# Vortex-loop duality on one tetrahedron and inverted XY criticality

## Problem

A Ginzburg–Landau superconductor is placed on a three-dimensional lattice in the London limit, in which the amplitude of the order parameter is frozen. Each site carries a phase $\theta$. Each link carries a real vector potential $A$ and an integer $m$ (Villain form). Set $k_B=1$, take the link length as the unit of length, and let the flux quantum be $2\pi$.

Let $\mathsf D$ be the lattice gradient (sites to links), $\mathsf R$ the curl (links to faces) and $\mathsf E$ the divergence (faces to cells), so that $\mathsf{RD}=0$ and $\mathsf{ER}=0$. The energy is

$$H=\frac J2|u|^2+\frac1{2g}|B|^2,\qquad u=\mathsf D\theta-A+2\pi m,\qquad B=\mathsf RA. \tag{1}$$

The constants $J$ and $g$ are positive and independent of the temperature $T$. Write $\beta=J/T$ and $e^2=gT$, and call $\lambda_0=(Jg)^{-1/2}$ the bare penetration depth. The lattice is a block of cells without holes.

- **(a)** Reduce the partition function $Z$ to a sum over vortex loops.
- **(b)** Solve the model on one tetrahedron and identify its dual.
- **(c)** Express the flux fluctuations and the heat capacity of this cell through the dual model.
- **(d)** Evaluate the results.
- **(e)** Extend the duality to the cubic lattice.
- **(f)** Derive the critical behaviour from scaling and compare it with the uncharged XY regime.

## Solution

### (a) Vortex loops

The vorticity $v=\mathsf Rm$ is an integer on each face. It obeys $\mathsf Ev=0$: what enters a cell also leaves it, so vortex lines form loops, which may close through the exterior. The curl of $u$ gives $B=2\pi v-\mathsf Ru$.

In a block without holes, every integer field with $\mathsf Ev=0$ is the curl of some $m$. Two such $m$ differ by an integer gradient, which shifts of $\theta$ by multiples of $2\pi$ absorb. Dividing out the gauge volume, which is independent of $T$, leaves

$$Z=\sum_{\mathsf Ev=0}\int du\,\exp\left[-\frac\beta2|u|^2-\frac{|2\pi v-\mathsf Ru|^2}{2e^2}\right].$$

Under the first factor, $\mathsf Ru$ is Gaussian with covariance $\mathsf{RR}^T/\beta$. The integral convolves this distribution with a Gaussian of variance $e^2$, and the covariances add:

$$Z=Z_0\sum_{\mathsf Ev=0}\exp\left(-\tfrac12v^T\mathsf K^{-1}v\right),\qquad \mathsf K=\frac{e^2+\mathsf{RR}^T/\beta}{4\pi^2}=\frac{gT}{4\pi^2}\left(1+\lambda_0^2\,\mathsf{RR}^T\right). \tag{2}$$

Here $Z_0$ is the integral at $v=0$. Both $\beta$ and $1/e^2$ are proportional to $1/T$, so $Z_0\propto T^{L/2}$ for $L$ links.

### (b) One tetrahedron

The tetrahedron is the smallest three-dimensional cell with plane faces. It has four sites, six links and four faces. Orient the faces outward. Each face has three links, and any two faces share one link, which they traverse in opposite directions. Hence

$$(\mathsf{RR}^T)_{ff'}=4\delta_{ff'}-1.$$

The constraint is $v_1+v_2+v_3+v_4=0$. On such vectors $\mathsf{RR}^T$ has the single eigenvalue 4, and $\mathsf K$ reduces to a number:

$$K=\frac{T}{T_0},\qquad T_0=\frac{4\pi^2\lambda_0^2J}{1+4\lambda_0^2}. \tag{3}$$

Thus $Z=Z_0\Theta$, where $\Theta=\sum_vq^{|v|^2}$ and $q=\exp(-K^{-1}/2)$.

**Closed form.** Put $x=v_1+v_2$, $y=v_1+v_3$ and $z=v_1+v_4$. The inverse is

$$v=\tfrac12\,(x+y+z,\;x-y-z,\;-x+y-z,\;-x-y+z).$$

The allowed $v$ therefore correspond one to one to integer triples with even sum, and $|v|^2=x^2+y^2+z^2$. Inserting the projector $\frac12[1+(-1)^{x+y+z}]$ factorises the sum:

$$\Theta=\tfrac12\left(\vartheta_3^3+\vartheta_4^3\right)=1+12\,q^2+6q^4+\dots \tag{4}$$

Here $\vartheta_3=\sum_nq^{n^2}$ and $\vartheta_4=\sum_n(-1)^nq^{n^2}$, with $n$ running over all integers. The coefficient 12 counts the elementary loops, which enter through one of four faces and leave through one of the other three.

**Dual model.** Place one planar spin inside the cell and one outside, with relative angle $\varphi$. Join them by four Villain bonds, one through each face. Poisson summation gives two forms of the bond weight:

$$V_K(\varphi)=\sum_n\exp\left[-\frac K2(\varphi-2\pi n)^2\right]=\frac1{\sqrt{2\pi K}}\sum_v\exp\left(-\frac{K^{-1}v^2}{2}+iv\varphi\right).$$

Integrating the product of four weights over $\varphi$ enforces $\sum_fv_f=0$. Therefore

$$Z_{XY}=\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\,V_K(\varphi)^4=\frac{\Theta}{(2\pi K)^2},\qquad Z=Z_0\,(2\pi K)^2Z_{XY}. \tag{5}$$

The dual model has no gauge field, and its bond currents are the vortex lines of the superconductor. It is an XY model of unit coupling at the temperature

$$\boxed{\tau=\frac1K=\frac{T_0}{T}}$$

Heating the superconductor cools its dual.

### (c) Flux fluctuations and heat capacity

**Dual stiffness.** Twist the bonds by $\varphi\to\varphi-\epsilon w_f$, where $w$ is a unit vector with $\sum_fw_f=0$. Each term of $\Theta$ acquires the factor $\exp(-i\epsilon v_w)$, with $v_w=w\cdot v$. The stiffness, in units of the dual temperature, is

$$\Upsilon=-\left.\frac{\partial^2\ln Z_{XY}}{\partial\epsilon^2}\right|_{\epsilon=0}=\langle v_w^2\rangle=\frac13\langle|v|^2\rangle=\frac23K^2\,\frac{d\ln\Theta}{dK}. \tag{6}$$

The factor $1/3$ follows because $x,y,z$ are orthonormal coordinates and the weight is unchanged by their permutations and sign changes.

For small $K$, Eq. (4) gives $\Upsilon\simeq8\exp(-1/K)$, so the dual spins lose their stiffness. For large $K$, Poisson summation of $\vartheta_3$ and $\vartheta_4$ gives

$$\Theta=\tfrac12(2\pi K)^{3/2}\left[1+8\exp(-3\pi^2K/2)+\dots\right],$$

so $\Upsilon/K\to1$ and the spins are locked.

**Flux.** Let $w$ be a divergence-free unit eigenvector of $\mathsf{RR}^T$ with eigenvalue $\omega$, and put $s=\omega\lambda_0^2$. At fixed $v$, the component $B_w=w\cdot B$ has the weight

$$\exp\left[-\frac{B_w^2}{2e^2}-\frac{\beta\,(2\pi v_w-B_w)^2}{2\omega}\right].$$

Its mean is $2\pi v_w/(1+s)$ and its variance is $e^2s/(1+s)$. Averaging over $v$ gives

$$\langle B_w^2\rangle=\frac{e^2s}{1+s}+\frac{4\pi^2\Upsilon}{(1+s)^2}. \tag{7}$$

Define the permeability $\mu$ as the ratio of this fluctuation to its value $e^2$ at $J=0$. With $K=e^2(1+s)/4\pi^2$,

$$\boxed{\mu=\frac{s+\Upsilon/K}{1+s}} \tag{8}$$

On the tetrahedron $s=4\lambda_0^2$. Disordered dual spins correspond to London screening, $\mu=s/(1+s)$. Locked dual spins correspond to an unscreened field, $\mu=1$.

**Heat capacity.** Write $\ell(K)=\ln Z_{XY}$. By Eq. (5), $\ln Z=p\ln T+\ell+\text{const}$, with $p=3+2=5$. The heat capacities are $C=\partial_T(T^2\partial_T\ln Z)$ and $C_{XY}=\partial_\tau(\tau^2\partial_\tau\ell)$. Since $K\propto T$ and $\tau=1/K$,

$$C_{XY}=K^2\ell'',\qquad C=C_{XY}+p+2\ell'K. \tag{9}$$

The second derivative of $\ell$ enters both with the same coefficient. On the cell, Eqs. (5) and (6) give $2\ell'K=3\Upsilon/K-4$, so

$$C(T)=C_{XY}(\tau)+1+\frac{3\Upsilon}{K}. \tag{10}$$

As $T\to0$, $C\to3$ and $C_{XY}\to2$. As $T\to\infty$, $C\to9/2$ and $C_{XY}\to1/2$.

### (d) Numbers

Identify the link length with the bare coherence length, so that $\lambda_0$ equals the Ginzburg–Landau parameter $\kappa$. Take the assumed model value $\sqrt2\,\kappa$ = 0.76. Then $\lambda_0$ = 0.537, $s$ = 1.155 and $T_0/J$ = 5.29. The low-temperature permeability is $s/(1+s)$ = 0.536.

At $K$ = 0.3 one finds $q$ = 0.1889, $\vartheta_3$ = 1.3803 and $\vartheta_4$ = 0.6248, so Eq. (4) gives $\Theta$ = 1.4368. Numerical integration over the dual angle gives $Z_{XY}$ = 0.40439. Hence $(2\pi K)^2Z_{XY}$ = 1.4368, as Eq. (5) requires.

| $T/T_0$ | $\tau$ | $\Theta$ | $\Upsilon/K$ | $\mu$ | $C$ | $C_{XY}$ |
|---|---|---|---|---|---|---|
| 0.1 | 10.00 | 1.0005 | 0.0036 | 0.538 | 3.054 | 2.044 |
| 0.2 | 5.00 | 1.0811 | 0.2510 | 0.652 | 4.755 | 3.002 |
| 0.3 | 3.33 | 1.4368 | 0.6909 | 0.857 | 5.551 | 2.478 |
| 0.5 | 2.00 | 2.7986 | 0.9740 | 0.988 | 4.717 | 0.795 |
| 1.0 | 1.00 | 7.8748 | 1.0000 | 1.000 | 4.501 | 0.501 |

From row to row the superconductor loses its screening while the dual gains stiffness. The change is smooth, because $\Theta$ is positive and analytic for $K>0$. Critical exponents therefore require the infinite lattice.

Equation (8) ties the permeability of the tetrahedron to the stiffness of its dual, and the figure shows both against $T/T_0$ at fixed $s$ = 1.155. At low $T$ the dual spins are disordered, $\Upsilon/K$ is near zero and $\mu$ stays at the London value 0.536. On heating, vortex loops appear and the dual spins lock, so $\Upsilon/K$ and $\mu$ rise smoothly to 1 over the same range of temperature.

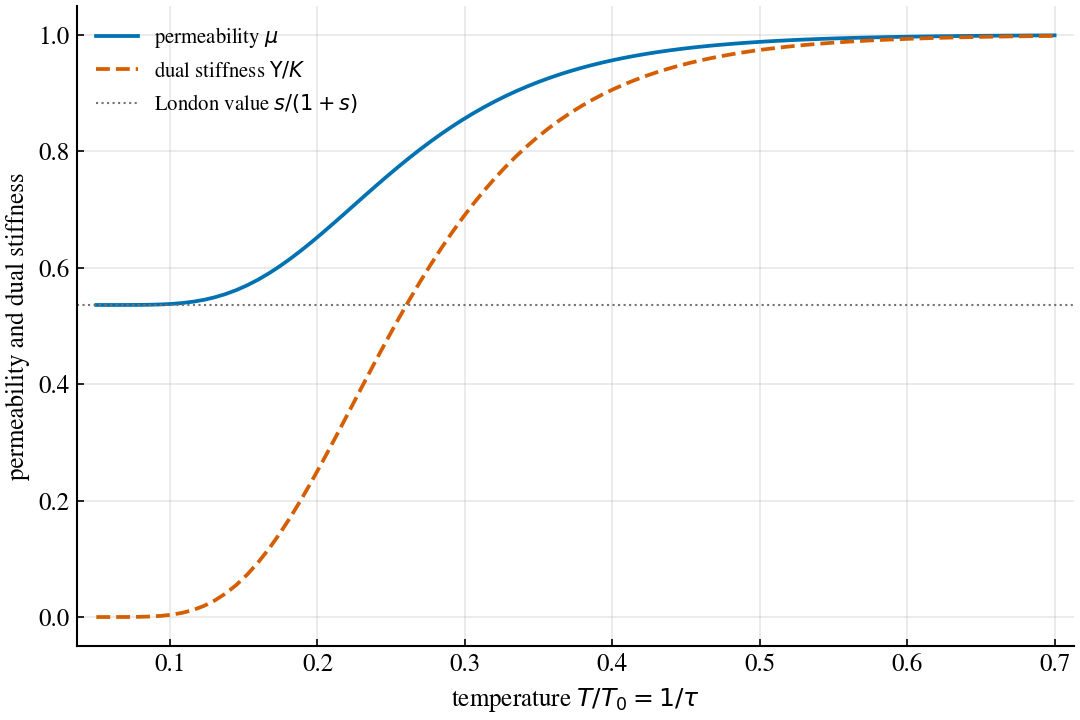

### (e) The cubic lattice

Equation (2) holds unchanged. Enforce $\mathsf Ev=0$ with one angle $\varphi$ per cell, setting the exterior angle to zero, and apply Poisson summation on every face. With $\psi=\mathsf E^T\varphi-2\pi n$,

$$Z=Z_0\det(2\pi\mathsf K)^{1/2}\int\prod\frac{d\varphi}{2\pi}\sum_n\exp\left(-\tfrac12\psi^T\mathsf K\psi\right).$$

Since $\mathsf R^T\mathsf E^T=0$, the exponent equals $-TH^*$, where

$$H^*=\frac{g}{8\pi^2}\,|\mathsf E^T\varphi-2\pi n|^2+\frac1{2J}\,|\mathsf R^Tn|^2. \tag{11}$$

This is a neutral Villain XY model on the dual lattice, with a local core energy for its own vortices. Its temperature is $\tau\propto1/T$. The prefactor of the integral is a power of $T$, so Eq. (9) holds with $K=1/\tau$ and another $p$.

In the bulk, transverse modes of wave vector $k$ have $\omega=\hat k^2=\sum_i4\sin^2(k_i/2)$. A twist of $\psi$ gives $\Upsilon(k)=\langle|v_k|^2\rangle$ per transverse mode. Equations (7) and (8) then hold mode by mode, with $s=\lambda_0^2\hat k^2$. The tetrahedron is the same construction with the spectrum $\hat k^2$ replaced by the single value 4.

In the gauge with divergence-free $A$, the propagator per transverse mode is $G_A=\langle|B_k|^2\rangle/\hat k^2$, so

$$G_A(k)=\frac{e^2\lambda_0^2}{1+s}+\frac{4\pi^2\,\Upsilon(k)}{\hat k^2(1+s)^2}. \tag{12}$$

Define the penetration depth by $G_A(k)=G_A(0)(1-\lambda^2k^2+\dots)$. Without vortices this gives $\lambda=\lambda_0$.

### (f) Critical behaviour

Put $t=T/T_c-1$ and $t^*=\tau/\tau_c-1$. Subscripts $\pm$ refer to the sign of each model's own reduced temperature. Adopt three premises for the model (11).

1. It has a continuous transition of the three-dimensional XY class, with correlation length $\xi\propto|t^*|^{-\nu_{XY}}$. The singular part of $\ell$ per site scales as $\xi^{-3}$. The singular heat capacity per site is thus $A^*_\pm|t^*|^{-\alpha}$, with $\alpha=2-3\nu_{XY}$.
2. The twist scales like $\nabla\varphi$, as an inverse length. Stiffness times twist squared scales as an inverse volume, so $\Upsilon(k)=\xi^{-1}Y_\pm(k\xi)$ for $k\ll1$ and $\xi\gg1$. This has a finite, nonzero limit at $\tau_c$.
3. In the ordered phase $Y_-(0)>0$. In the disordered phase $Y_+(x)=y_1x^2-y_2x^4+\dots$, with $y_1,y_2>0$.

**Exponent $\nu$.** The inversion $\tau\propto1/T$ gives

$$t^*=-\frac{t}{1+t}\simeq-t.$$

By Eq. (12), the magnetic correlations are governed by the dual length $\xi$. Hence $\nu=\nu_{XY}$.

**Amplitude ratio.** In Eq. (9), the singular part of $\ell'$ carries one more power of $|t|$ than that of $\ell''$. The leading singularities of $C$ and $C_{XY}$ therefore coincide at corresponding temperatures. Writing the former as $A_\pm|t|^{-\alpha}$ per site, the sign reversal gives $A_\pm=A^*_\mp$:

$$\boxed{\frac{A_+}{A_-}=\left(\frac{A^*_+}{A^*_-}\right)^{-1}}$$

**Meissner effect.** At $k\to0$, Eq. (8) gives $\mu=4\pi^2\Upsilon(0)/e^2$. This vanishes below $T_c$, where the dual is disordered, and is proportional to $t^\nu$ just above $T_c$. The smooth rise of $\mu$ on the cell has become a transition.

**Anomalous dimension.** At $T_c$, the length $\xi$ must drop out of premise 2, so $\Upsilon\propto k$. Equation (12) gives $G_A\propto1/k$ at small $k$. With the definition $G_A\propto k^{-2+\eta_A}$,

$$\boxed{\eta_A=1}$$

This is $4-d$ at $d=3$. Indeed, a field $A$ that scales like $\nabla\theta$ has $G_A\propto k^{2-d}$ in $d$ dimensions.

**Penetration depth.** Just below $T_c$, premise 3 and Eq. (12) give, to leading order in $\xi$,

$$G_A\simeq4\pi^2\xi\,(y_1-y_2k^2\xi^2+\dots),\qquad\boxed{\lambda=\sqrt{y_2/y_1}\;\xi\propto|t|^{-\nu}}$$

**Uncharged regime.** Suppose instead that the phases $\theta$ fluctuate as a neutral XY model at temperature $T$, and that $A$ couples to them through their stiffness $\Upsilon_\theta$ at quadratic order. The scaling premises, applied to this model, give $\Upsilon_\theta\propto1/\xi$ below $T_c$. For $\lambda\gg\xi$, the stiffness may be taken at $k=0$, and

$$G_A^{-1}=\Upsilon_\theta+\frac{k^2}{e^2},\qquad\boxed{\lambda=(e^2\Upsilon_\theta)^{-1/2}\propto|t|^{-\nu/2}}$$

Since $\lambda/\xi\propto|t|^{\nu/2}$, the premise $\lambda\gg\xi$ fails sufficiently close to $T_c$ for any $g>0$.

In both regimes $1/G_A(0)\propto1/\xi$. They differ in the effective charge $e_{\rm eff}^2=G_A(0)/\lambda^2$. It equals $e^2$ in the uncharged regime and $4\pi^2y_1^2/(y_2\xi)$ in the charged one. This additional factor $1/\xi$ in $\lambda^{-2}$ doubles the exponent.

With the assumed value $\nu_{XY}$ = 0.67, one has $\alpha$ = -0.01 and the following comparison.

| Quantity | Charged (inverted XY) | Uncharged XY |
|---|---|---|
| Exponent of $\xi$ | 0.67 | 0.67 |
| $A_+/A_-$ | $A^*_-/A^*_+$ | $A^*_+/A^*_-$ |
| Exponent of $\lambda$ | 0.67 | 0.335 |
| Growth of $\lambda$ when $\lvert t\rvert$ falls tenfold | 4.68 | 2.16 |

The dualities (5) and (11) hold for the model (1) at every positive $T$, $J$ and $g$. The critical laws rest in addition on premises 1 to 3. A frozen amplitude and a continuous transition are among the premises, so a tricritical point of the Ginzburg–Landau model with fluctuating amplitude lies outside the range of the derivation.